Dear colleague,

When neighbouring terraces of a regular staircase scatter in phase, their common mirror beam is a single spot. When they scatter in antiphase, it becomes two equal spots. I derive both statements for X-rays that penetrate the crystal, find the photon energies at which they hold, and then apply them to your Au(788) face at grazing incidence.

## 1. Premises and axes

I use these premises:

1. The crystal is a bulk fcc lattice of identical atoms, cut off along a regular staircase. The terraces are (111) planes, the edges are straight, and every step is one (111) layer high. Atoms near the surface keep their bulk positions.
2. Each atom scatters the incident plane wave once. Refraction is neglected.
3. The momentum transfer $\mathbf q=\mathbf k_f-\mathbf k_i$ is perpendicular to the step edges.
4. Attenuation depends on the depth below the macroscopic face, that is, below the mean plane of the staircase. It is weak, and I let it go to zero at the end.

Let $z$ be the upward normal of the terraces, $y$ the direction of the step edges, and $x$ the direction on the terraces in which the staircase descends. The step height is $h$, and the horizontal distance from one edge to the next is $L$. The vector from an edge to the next lower one is then

$$\mathbf t=L\,\hat{\mathbf x}-h\,\hat{\mathbf z},\qquad |\mathbf t|=\Lambda=\sqrt{L^2+h^2}.$$

It lies in the macroscopic face. The angle $\varphi$ between face and terraces follows from $\tan\varphi=h/L$, so that $L=\Lambda\cos\varphi$ and $h=\Lambda\sin\varphi$. The outward normal of the face is $\hat{\mathbf n}=\hat{\mathbf x}\sin\varphi+\hat{\mathbf z}\cos\varphi$, since this unit vector satisfies $\hat{\mathbf n}\cdot\mathbf t=L\sin\varphi-h\cos\varphi=0$.

## 2. The staircase of the (788) face

Let $a$ be the cubic lattice constant. Take $\hat{\mathbf z}=(1,1,1)/\sqrt3$ and $\hat{\mathbf x}=(-2,1,1)/\sqrt6$. The step edges run along $[0\,\bar1\,1]$, which is perpendicular to both (111) and (788) normals. Consider

$$\mathbf t=a\left(-8,\tfrac72,\tfrac72\right).$$

Twice its components in units of $a$ are integers with an even sum, so $\mathbf t$ is an fcc lattice vector. It is perpendicular to $(7,8,8)$, because $-56+28+28=0$, and to the step edges. Its projections are

$$\mathbf t\cdot\hat{\mathbf z}=-\frac{a}{\sqrt3},\qquad \mathbf t\cdot\hat{\mathbf x}=\frac{23a}{\sqrt6}.$$

Hence $h=a/\sqrt3$, which is the spacing of the (111) layers, and $L=23a/\sqrt6$.

Within a (111) layer, the atoms form rows parallel to the edge. Neighbouring rows are a distance $b=\sqrt6\,a/4$ apart, so

$$\frac{L}{b}=\frac{46}{3}.$$

This ratio is not an integer, because each layer is shifted sideways relative to the one above. Whole columns of rows under one terrace would therefore be an awkward building block. The next section uses a block that avoids the difficulty.

## 3. The amplitude factorises

Number the layers by $n$, counting downwards. Layer $n$ has its edge row at $n\mathbf t$. From there it runs without end in the direction $-\hat{\mathbf x}$, beneath the higher terraces. Its rows are at

$$\mathbf r_{nm}=n\mathbf t-m\,b\,\hat{\mathbf x},\qquad m=0,1,2,\dots$$

Every row of the crystal appears once in this list: $n$ selects the layer and $m$ the row within it. The building block is thus a half-infinite atomic layer, and the staircase is that block repeated by $\mathbf t$.

Row $m$ lies a distance $m\,b\sin\varphi$ deeper below the macroscopic face than the edge row, whatever the value of $n$, because $\mathbf t$ is parallel to the face. By premise 4, its amplitude carries a factor $\rho^m$ that is the same in all layers, with $0<\rho<1$.

Because $\mathbf q$ has no component along the edges, all atoms of a row scatter in phase. Let $F(\mathbf q)$ be the amplitude of one row. For $N$ coherently lit layers,

$$A=F\sum_{n=0}^{N-1}\sum_{m=0}^{\infty}\rho^m e^{-i\mathbf q\cdot\mathbf r_{nm}}
=F\left[\sum_{n=0}^{N-1}e^{-in\psi}\right]\left[\sum_{m=0}^{\infty}\rho^m e^{imq_xb}\right],$$

with the phase between successive steps

$$\psi=\mathbf q\cdot\mathbf t=q_xL-q_zh.$$

The double sum has become a product because the exponent is a sum of a term in $n$ and a term in $m$. Both factors are geometric series.

**The staircase factor.** The first bracket equals $(1-e^{-iN\psi})/(1-e^{-i\psi})$. Since $|1-e^{-iu}|=2|\sin(u/2)|$, its squared modulus is

$$|D|^2=\frac{\sin^2(N\psi/2)}{\sin^2(\psi/2)}.$$

**The terrace factor.** The second bracket equals $1/(1-\rho e^{iq_xb})$. The squared modulus of its denominator is $1-2\rho\cos(q_xb)+\rho^2$. Writing $\cos u=1-2\sin^2(u/2)$ gives

$$|T|^2=\frac{1}{(1-\rho)^2+4\rho\sin^2(q_xb/2)}.$$

The intensity is therefore $|F|^2|D|^2|T|^2$.

## 4. The rods stand on the macroscopic face

The staircase factor reaches its maximum $N^2$ where $\psi$ is a multiple of $2\pi$. The first zeros beside a maximum are at a distance $2\pi/N$ in $\psi$, so the maxima become sharp as $N$ grows. Their positions obey

$$\mathbf q\cdot\mathbf t=2\pi n,\qquad\text{that is}\qquad \mathbf q\cdot\frac{\mathbf t}{\Lambda}=\frac{2\pi n}{\Lambda},$$

where $n$ from here on is the integer that labels a rod. This fixes the component of $\mathbf q$ along $\mathbf t$ and leaves the component along $\hat{\mathbf n}$ free. In the plane perpendicular to the step edges, the maxima are thus straight rods. They are parallel to the normal of the macroscopic face and a distance $2\pi/\Lambda$ apart.

The terrace factor depends on $q_x$ alone. Its ridges are parallel to the terrace normal $\hat{\mathbf z}$, so they are inclined to the rods by $\varphi$. As you move along a ridge, it crosses one rod after another, and this produces the alternation between one spot and two.

## 5. The phase number S

Define

$$S=\frac{q_zh}{2\pi}.$$

This is the phase difference, in units of $2\pi$, between neighbouring terraces for a momentum transfer along the terrace normal. The rod condition $q_xL-q_zh=2\pi n$ becomes

$$q_x=\frac{2\pi(n+S)}{L}.$$

Now scan $q_x$ at fixed $q_z$. The peaks are $2\pi/L$ apart. This exceeds the perpendicular distance $2\pi/\Lambda$ by the factor $1/\cos\varphi$, because the scan cuts the rods obliquely. The (00) beam is the group of peaks around the ridge $q_x=0$.

**Integer S.** The rod $n=-S$ passes through $q_x=0$, where $|T|^2=1/(1-\rho)^2$. Relative to it, another rod of the group has the strength

$$\frac{(1-\rho)^2}{(1-\rho)^2+4\rho\sin^2(q_xb/2)},\qquad 0<|q_x|<\frac{2\pi}{b}.$$

The sine does not vanish in this range, so the ratio tends to zero as $\rho\to1$. In the limit of weak attenuation, the beam is single.

**Half-integer S.** No rod passes through $q_x=0$. The nearest two are at $q_x=\pm\pi/L$. Since $|T|^2$ is even in $q_x$, they have equal terrace factors. For $\rho\to1$,

$$|T|^2=\frac{1}{4\sin^2(q_xb/2)}.$$

This decreases as $|q_x|$ grows from zero to $\pi/b$, so the two nearest rods are the strongest: the beam is a doublet. The next pair is at $q_x=\pm3\pi/L$. With $u=\pi b/(2L)$ and $\sin3u=\sin u\,(3-4\sin^2u)$, its strength relative to the doublet is

$$\frac{\sin^2u}{\sin^2 3u}=\frac{1}{(3-4\sin^2u)^2}.$$

For wide terraces, $u\to0$ and the ratio tends to $1/9$.

**In between.** Let $s$ be the fractional part of $S$, with $0<s<1$. The two rods that bracket the ridge are at $q_x=2\pi s/L$ and $q_x=-2\pi(1-s)/L$. For $\rho\to1$, the ratio of their terrace factors, first to second, is

$$R(s)=\frac{\sin^2[\pi(1-s)b/L]}{\sin^2(\pi s\,b/L)}.$$

For $b/L<1/2$, the numerator falls and the denominator rises with $s$. The ratio therefore decreases steadily through $R(1/2)=1$, and its value gives you $s$ without ambiguity.

The terrace factor of each rod, divided by that of the strongest rod, is plotted against $s$ in the limit $\rho\to1$, with $L/b=46/3$ as on the (788) face. Towards either end of the range a single rod dominates. At $s=1/2$ the two rods that bracket the ridge are equally strong, while the next pair reaches only 0.114 of their strength.

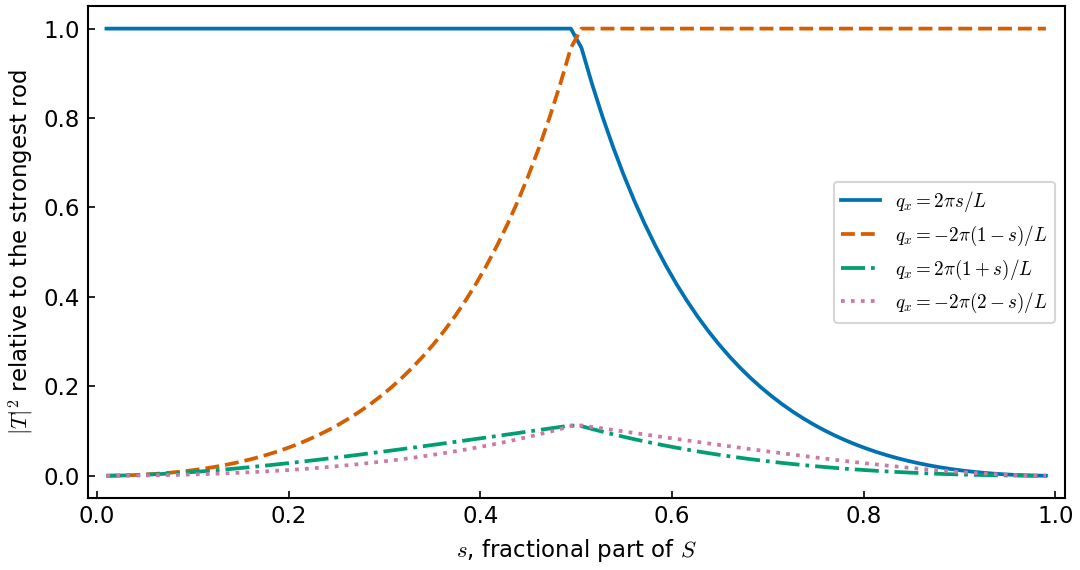

## 6. Beams beyond (00)

The terrace factor has period $2\pi/b$ in $q_x$. Around the ridge $q_x=2\pi H/b$, with $H$ an integer, the rods are displaced from the ridge by

$$q_x-\frac{2\pi H}{b}=\frac{2\pi}{L}\left(n+S-\frac{HL}{b}\right).$$

The argument of Section 5 applies again, with $S$ replaced by $S-HL/b$. On the (788) face, $L/b=15+\tfrac13$, so the beam $H$ is single when $S-H/3$ is an integer and a doublet when $S-H/3$ is a half-integer.

You can check this against the bulk lattice. For $H=1$ and $S=1/3$, the momentum transfer is

$$\frac{2\pi}{b}\hat{\mathbf x}+\frac{2\pi}{3h}\hat{\mathbf z}=\frac{2\pi}{a}(-1,1,1),$$

which is an allowed fcc reflection. All atoms then scatter in phase, as a single beam in the limit $\rho\to1$ requires.

## 7. From S to energy

Let $\theta$ be the angle of incidence measured from the terrace normal, and let the beam be reflected as by a mirror lying in the terraces. The momentum transfer is then $q_z=2k\cos\theta$, and

$$S=\frac{kh\cos\theta}{\pi}.$$

The energy follows from the relation between energy and wavenumber, which differs between your photons and electrons.

**Photons.** With $E=\hbar ck$,

$$E=\frac{\pi\hbar c\,S}{h\cos\theta},\qquad \pi\hbar c=6.20\ \text{keV Å}.$$

**Slow electrons.** With the non-relativistic $E=\hbar^2k^2/(2m_e)$ and the vacuum wavenumber,

$$E=\frac{\pi^2\hbar^2S^2}{2m_eh^2\cos^2\theta},\qquad \frac{\pi^2\hbar^2}{2m_e}=37.6\ \text{eV Å}^2.$$

The photon energy is linear in $S$, and the electron energy is quadratic.

The terrace factor also changes if, as a model of a surface-sensitive probe, the $M$ exposed rows of each terrace scatter equally and the covered rows not at all. The series in $m$ then stops at $M-1$, and

$$|T_M|^2=\frac{\sin^2(Mq_xb/2)}{\sin^2(q_xb/2)}.$$

If $Mb=L$, the numerator on every rod is $\sin^2[\pi(n+S)]=\sin^2\pi S$. For non-integer $S$ it is a common factor, so the ratios of the terrace factors agree with those for penetrating X-rays in the limit $\rho\to1$. For integer $S$ it vanishes on every rod except where the denominator vanishes too, and the beam is single.

On the (788) face, the exposed rows are those with $mb<L$, which gives $M=16$, slightly more than $L/b$. At integer $S$, the first neighbouring rod then keeps 0.17 percent of the central intensity. At half-integer $S$, the two nearest spots remain equal because $|T_M|^2$ is even.

## 8. Where to find the two spots

Take $S=1/2$, so that $q_z=\pi/h$. The doublet consists of the rods $n=0$ and $n=-1$, with

$$\mathbf q_\pm=\pm\frac{\pi}{L}\hat{\mathbf x}+\frac{\pi}{h}\hat{\mathbf z}.$$

The tangent of their inclination to the terrace normal is $\pm h/L=\pm\tan\varphi$. Hence $\mathbf q_+$ points along the normal of the macroscopic face, and $\mathbf q_-$ is its mirror image about the terrace normal, inclined by $2\varphi$ to the macroscopic normal. Both have the length $\pi/(h\cos\varphi)$. They therefore share the same scattering angle $2\vartheta$, where

$$\sin\vartheta=\frac{|\mathbf q_\pm|}{2k}=\frac{\pi}{2kh\cos\varphi}.$$

Equal lengths also give equal atomic scattering amplitudes for spherical atoms. For equal $N$, the two intensities are then equal in the limit $\rho\to1$.

Let $\alpha_i$ and $\alpha_f$ be the angles of the incoming and outgoing beams with the macroscopic face. The spot $\mathbf q_+$ has $\alpha_i=\alpha_f=\vartheta$. For $\mathbf q_-$, let the incoming beam travel down the staircase. The component of $\mathbf q$ along $\mathbf t$ is $k(\cos\alpha_f-\cos\alpha_i)$, and the component along $\hat{\mathbf n}$ is $k(\sin\alpha_f+\sin\alpha_i)$. Their ratio is $-\tan[(\alpha_f-\alpha_i)/2]$, which must equal $-\tan2\varphi$. Together with $\alpha_i+\alpha_f=2\vartheta$, this gives

$$\alpha_i=\vartheta-2\varphi,\qquad \alpha_f=\vartheta+2\varphi.$$

This setting requires $\vartheta>2\varphi$. The closer $\vartheta$ is to $2\varphi$, the more grazing the incidence.

## 9. Your Au(788) face at grazing incidence

I model the face with an assumed lattice constant $a=4.1$ Å and a photon energy of 9 keV. The lengths and angles below belong to this model.

The staircase has

- a step height $h=2.37$ Å,
- an edge distance $L=38.5$ Å along the terraces and $\Lambda=38.57$ Å along the face,
- an inclination $\varphi=3.52$°.

The rods are $2\pi/\Lambda=0.163$ Å⁻¹ apart.

For $S=1/2$, the photon formula of Section 7 places the mirror condition of the terraces at a glancing angle $90°-\theta=8.37$° to the terraces. This is the centre of the doublet, and no rod passes through it. The two spots are on either side, at $q_x=\pm0.0816$ Å⁻¹, with $q_z=1.33$ Å⁻¹.

Set the detector to the scattering angle $2\vartheta=16.8$° for both:

| Spot | $\alpha_i$ | $\alpha_f$ |
|---|---|---|
| $\mathbf q_+$, rod $n=0$ | 8.38° | 8.38° |
| $\mathbf q_-$, rod $n=-1$ | 1.34° | 15.4° |

The second spot is the grazing one, with the beam travelling down the staircase. For equal numbers of coherently lit steps, the two have the same intensity. The next pair of rods has a terrace factor 0.114 times that of the doublet. If you lower $q_z$ until $S=1/4$, the ratio of the terrace factors of rods $n=0$ and $n=-1$ rises from 1 to 8.94. At $S=1$, where $q_z=2.65$ Å⁻¹, the rod $n=-1$ passes through the (111) bulk reflection, and the beam is single.